Constant charge or constant potential: the finite-cell error for hydrogen on a ruthenium liner slab

1. The result

A simulation cell contains a metal liner slab, an electrolyte on one face of it, and the ionic countercharge. A hydrogen atom adsorbs on the wet face. The reaction energy can be taken with the electrode charge held fixed, or with the electrode potential held fixed while charge flows in from a source.

Let the event shift the potential of zero charge by s, and let the total capacitance C of the cell be the same before and after. If the fixed charge is the equilibrium charge of the initial state at potential U, then

ΔE(fixed charge) − ΔΩ(fixed potential) = C s²/2.   (1)

The right-hand side is positive for either sign of s. For one event per cell with a fixed dipole change, it falls as 1/A, where A is the cell area parallel to the surface. It is called an error here because the quantity sought is the reaction energy at fixed potential, and the fixed-charge value stands in for it.

2. Conventions

Q is the net charge of the slab together with its adsorbates. The electrolyte carries −Q, so the cell is neutral. Positive Q means missing electrons.

U is the electrode potential, measured against a fixed zero in the field-free region beyond the countercharge. Energies of the countercharge are counted from their value at that zero. Raising the electrode charge reversibly by dQ then costs the energy U dQ.

State 1 is the bare slab plus half an H₂ molecule in a distant gas reservoir. State 2 is the slab with one adsorbed H atom. The event adds a neutral atom, so it can take place at unchanged Q.

Eᵢ(Q) is the energy of state i at charge Q, with the atoms and the liquid relaxed at that charge. At finite temperature, read Eᵢ as the Helmholtz free energy. The grand energy is

Ω = E − U Q.   (2)

The term −UQ is the energy change of a source that supplies the charge Q at potential U. The potential of zero charge of state i is φᵢ, and s = φ₂ − φ₁.

3. First derivation: two parabolas and a Legendre transform

Step 1. Energy at fixed charge. A constant capacitance means that the potential of state i is linear in its charge:

U = dEᵢ/dQ = φᵢ + Q/C.   (3)

Integration from zero charge gives

Eᵢ(Q) = Eᵢ(0) + φᵢ Q + Q²/(2C).   (4)

Step 2. Grand energy at fixed potential. At fixed U the charge adjusts until Eᵢ(Q) − UQ is stationary. This condition is equation (3), and its solution is

Qᵢ = C(U − φᵢ).   (5)

The second derivative with respect to Q is 1/C, which is positive, so the stationary point is a minimum. Insert (5) into Eᵢ(Q) − UQ:

Ωᵢ(U) = Eᵢ(0) − (U − φᵢ)Qᵢ + Qᵢ²/(2C)
= Eᵢ(0) − C(U − φᵢ)² + C(U − φᵢ)²/2
= Eᵢ(0) − C(U − φᵢ)²/2.   (6)

Step 3. Reaction energy at fixed charge. Write ΔE₀ = E₂(0) − E₁(0). At the initial charge Q₁ the quadratic terms of (4) cancel between the two states:

ΔE(Q₁) = ΔE₀ + Q₁ s.   (7)

Step 4. Reaction energy at fixed potential. With φ₂ = φ₁ + s, equation (6) gives

ΔΩ(U) = ΔE₀ − (C/2)[(U − φ₁ − s)² − (U − φ₁)²]
= ΔE₀ + C(U − φ₁)s − C s²/2
= ΔE₀ + Q₁ s − C s²/2.   (8)

Step 5. Subtract (8) from (7). The terms ΔE₀ and Q₁s cancel, and C s²/2 remains. This is equation (1).

4. Second derivation: the heat in a resistor

This route follows one experiment in time. It never writes the energy of the cell as a function of charge. Its tools are Ohm's law and energy conservation.

Step 1. Open circuit. The cell starts in state 1 at potential U with charge Q₁. Disconnect the source and let the hydrogen atom adsorb. No charge can flow, so the cell energy changes by the fixed-charge reaction energy ΔE(Q₁). Since Q has not changed, E − UQ changes by the same amount.

With equal capacitances the potential at a given charge moves by the shift of the potential of zero charge. The electrode now sits at U + s.

Step 2. Reconnect. Join the electrode to a source at potential U through a resistor R. Let V(t) be the electrode potential and I the current into the electrode. Then

I = (U − V)/R and dV/dt = I/C.

The starting value is V(0) = U + s, so

V − U = s exp(−t/RC) and I = −(s/R) exp(−t/RC).   (9)

The charge that enters the electrode is the time integral of I:

Q₂ − Q₁ = −C s.   (10)

Step 3. Count the energy. The source delivers U(Q₂ − Q₁). The resistor releases the heat

H = ∫ R I² dt = (s²/R) ∫ exp(−2t/RC) dt = (s²/R)(RC/2) = C s²/2,   (11)

with both integrals from t = 0 to infinity. The resistance has dropped out. By energy conservation, the energy of the cell changes by the difference:

change of E = U(Q₂ − Q₁) − H.

Hence E − UQ falls by H during this stage.

Step 4. Add the two stages. The cell has gone from equilibrium in state 1 at potential U to equilibrium in state 2 at the same potential. The total change of E − UQ is therefore ΔΩ:

ΔΩ(U) = ΔE(Q₁) − C s²/2.

This is equation (1) again. The error is the heat released when the source brings the electrode back to its set potential.

5. What each route assumes

Both routes assume a neutral event, a well-defined electrode charge, and the same pair of end states at fixed charge and at fixed potential.

The first route assumes the linear law (3) for both states, from zero charge up to the charges in use, with one common C. In return it delivers each reaction energy separately, in terms of ΔE₀, φ₁ and s.

The second route assumes that the cell charges reversibly, so that the resistor is the sole place where heat is lost. It needs linear charging of state 2 alone, between Q₁ and Q₂. It delivers the difference of the two reaction energies, but neither of them by itself.

The second route therefore also covers unequal capacitances. Let C₂ be the capacitance of state 2, and let j be the jump of electrode potential at fixed charge Q₁. Steps 2 to 4 hold with C replaced by C₂ and s by j, so the error is C₂ j²/2. If both states obey linear laws with capacitances C₁ and C₂, then

j = s + Q₁(1/C₂ − 1/C₁).   (12)

For C₁ = C₂ the jump equals the shift of the potential of zero charge, and equation (1) returns.

6. Why the error falls as 1/A

The next step links s to the dipole change of one event. Let z point from the metal into the electrolyte. At fixed Q, the event changes the charge per unit length along z, summed over the cell area, by ρ(z). This ρ includes the response of the metal and of the liquid. Its integral is zero because the event is neutral. Its first moment is the dipole change

p = ∫ z ρ(z) dz.

Positive p means that positive charge has moved outward.

Averaged over the area of a periodic cell, Poisson's equation is one-dimensional. Take the change of field to be zero deep in the metal. Two integrations then give the change of the outer potential relative to the metal interior:

−(1/ε₀A) ∫ dz ∫ ρ(z′) dz′ = p/(ε₀A),

where z′ runs from the metal interior to z. The equality follows from integration by parts and zero net charge. Let the slab be thick enough that its Fermi level stays fixed relative to the mean interior potential. The electrode potential is measured from the outer region, so it moves the opposite way:

s = −p/(ε₀A).   (13)

Write C = cA, with c the capacitance per area. Let c and p be independent of A. Insert (13) into (1):

C s²/2 = c p²/(2ε₀²A).   (14)

The capacitance grows as A and the squared shift falls as 1/A², which leaves 1/A. By (10) and (13), the charge drawn from the source is −Cs = cp/ε₀. It does not depend on the area. A larger cell needs the same charge, but delivers it across a smaller potential difference.

Equation (14) concerns the difference of two reaction energies. It does not say how either one varies with A. It does show that if one of them has a limit for large cells, the other has the same limit.

7. One event or fixed coverage

Let m identical events take place in the cell in one step, each with dipole change p. The shift is m times larger, so the total error is m²cp²/(2ε₀²A). The error per event is

(m/A) c p²/(2ε₀²).   (15)

At fixed coverage m/A this does not fall with area. Enlarging the cell while filling it in proportion removes nothing.

Now let the atoms adsorb one at a time, and reset the charge to its equilibrium value at U before each event. Each event then carries the error (14), and the sum is mcp²/(2ε₀²A). This is smaller than the one-step error by the factor m.

8. Which charge is held fixed

Equation (1) belongs to the initial charge Q₁. For another fixed charge Q, equation (7) with Q in place of Q₁, minus equation (8), gives

ΔE(Q) − ΔΩ(U) = (Q − Q₁)s + C s²/2.   (16)

Three choices follow.

Q = Q₁: the error is +C s²/2.
Q = Q₂ = Q₁ − Cs: the error is −C s²/2.
Q = (Q₁ + Q₂)/2: the error is zero.

At the mean charge the electrode starts at U − s/2 and ends at U + s/2. The target potential lies midway between the two readings, and the fixed-charge reaction energy equals the grand one.

9. Worked example

The model slab takes its work function from ruthenium: 4.7 eV for polycrystalline metal (compiled value, Tran 2019). Contact with the liquid is assumed to shift the potential of zero charge by −0.4 V. On a scale whose zero is the vacuum level, the bare slab then has

φ₁ = 4.30 V.

The electrode is set to U = 4.0 V on the same scale.

The double layer is modelled as a plate capacitor with an assumed relative permittivity of 6 and an assumed thickness of 0.3 nm. The assumed area per surface site is 0.065 nm². The assumed dipole change per hydrogen atom is −0.3 debye, so negative charge moves outward and s is positive. The assumed reaction energy at zero charge is ΔE₀ = −0.4 eV. The energies below are those of this model.

Take a cell of 4 sites with one hydrogen atom.

Capacitance: C = 0.287 elementary charges per volt.
Shift: s = 0.435 V.
Initial charge: Q₁ = −0.0862 e.
Final charge at the same potential: Q₂ = −0.211 e.
Reaction energy at fixed charge Q₁: −0.4375 eV.
Reaction energy at fixed potential: −0.4646 eV.
Difference: 27.1 meV.

Equation (14) gives 27.1 meV for the same cell. The work function and the assumed liquid shift enter φ₁, Q₁ and both reaction energies, but they cancel from the difference.

With one hydrogen atom per cell, the area dependence is as follows.

Sites | Shift s (V) | Error (meV)
4 | 0.435 | 27.1
9 | 0.193 | 12.1
16 | 0.109 | 6.79

Suppose the energy feeds a kinetic model in which the adsorption equilibrium constant is proportional to exp(−ΔΩ/k_BT). Replacing ΔΩ by ΔE(Q₁) multiplies that constant by exp(−Cs²/(2k_BT)). At 300 K this factor is 0.350 for the cell of 4 sites and 0.769 for the cell of 16 sites.

How does the error depend on the charge that is held fixed, and does a larger cell change the best choice? The plot shows equation (16) against Q − Q₁ for one hydrogen atom in cells of 4, 9 and 16 sites, with U = 4.0 V and the double layer and dipole change of the example. The lines flatten as the cell grows, but all cross zero at the same point, Q − Q₁ = −0.0625 e, halfway between Q₁ and Q₂.

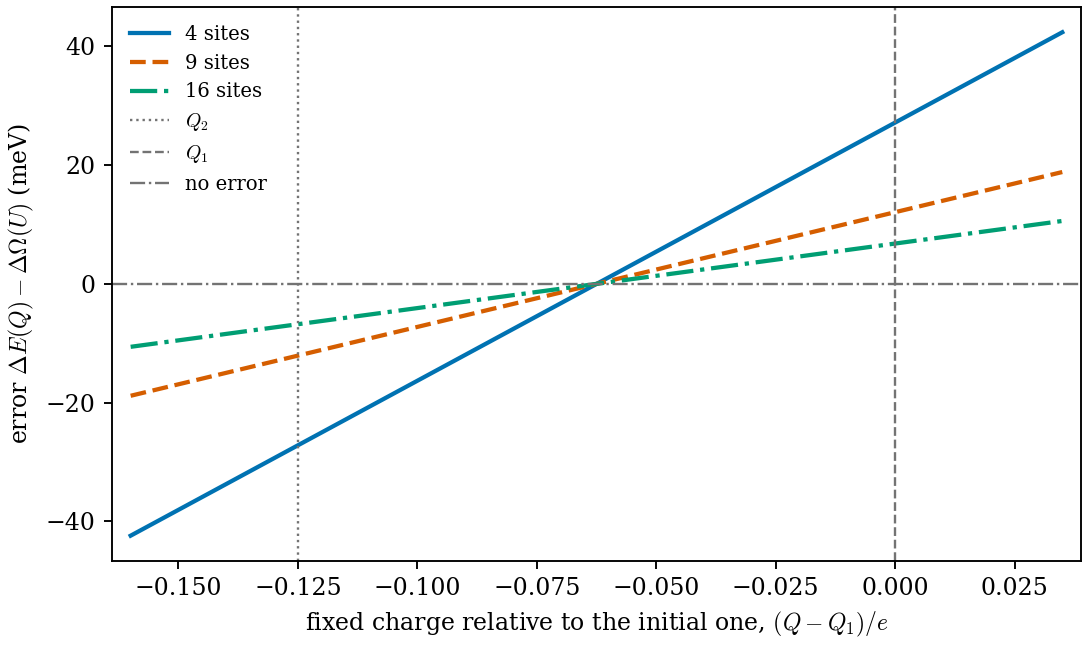

10. Procedure for a fixed-charge calculation

First, find the charge Q₁ at which the initial state has the target potential U.

Second, compute both states at Q₁ and read both electrode potentials. Their difference is the jump j, which equals s for equal capacitances.

Third, change the charge of the final state by a small amount δQ and read the change δU of its potential. The ratio δQ/δU is C₂.

Fourth, subtract C₂ j²/2 from the fixed-charge reaction energy. Under the premises of the second route, the result is ΔΩ(U) for that cell.

11. Problems with solutions

Problem 1. How many sites must the model cell have, with one hydrogen atom in it, for the error to be at most 5 meV?

Solution. By (14) the error of a cell with n sites is the one-site value divided by n. The formula gives 109 meV for n = 1. Dividing by the tolerance and rounding up gives n = 22. The error is then 4.94 meV.

Problem 2. A slab has electrolyte on both faces, and each face has capacitance Cₐ. The faces share one Fermi level, and the total charge of the slab is held fixed. One atom adsorbs on one face and shifts that face's potential of zero charge by d. What is the error?

Solution. Before the event both faces have potential of zero charge φ. Afterwards the total charge at potential U is

Q = Cₐ(U − φ − d) + Cₐ(U − φ) = 2Cₐ(U − φ − d/2).

The slab acts as one capacitor with C = 2Cₐ and s = d/2. Equation (1) gives

C s²/2 = (2Cₐ)(d/2)²/2 = Cₐd²/4.

This is half the value Cₐd²/2 of a slab with one wet face, because the second face takes up part of the displaced charge.

Problem 3. The slab of Problem 2 receives one atom on each face in a single step. What is the error per atom?

Solution. Both faces shift by d, so s = d and C = 2Cₐ. The total error is Cₐd², which is Cₐd²/2 per atom. This equals the value for one atom on a slab with one wet face.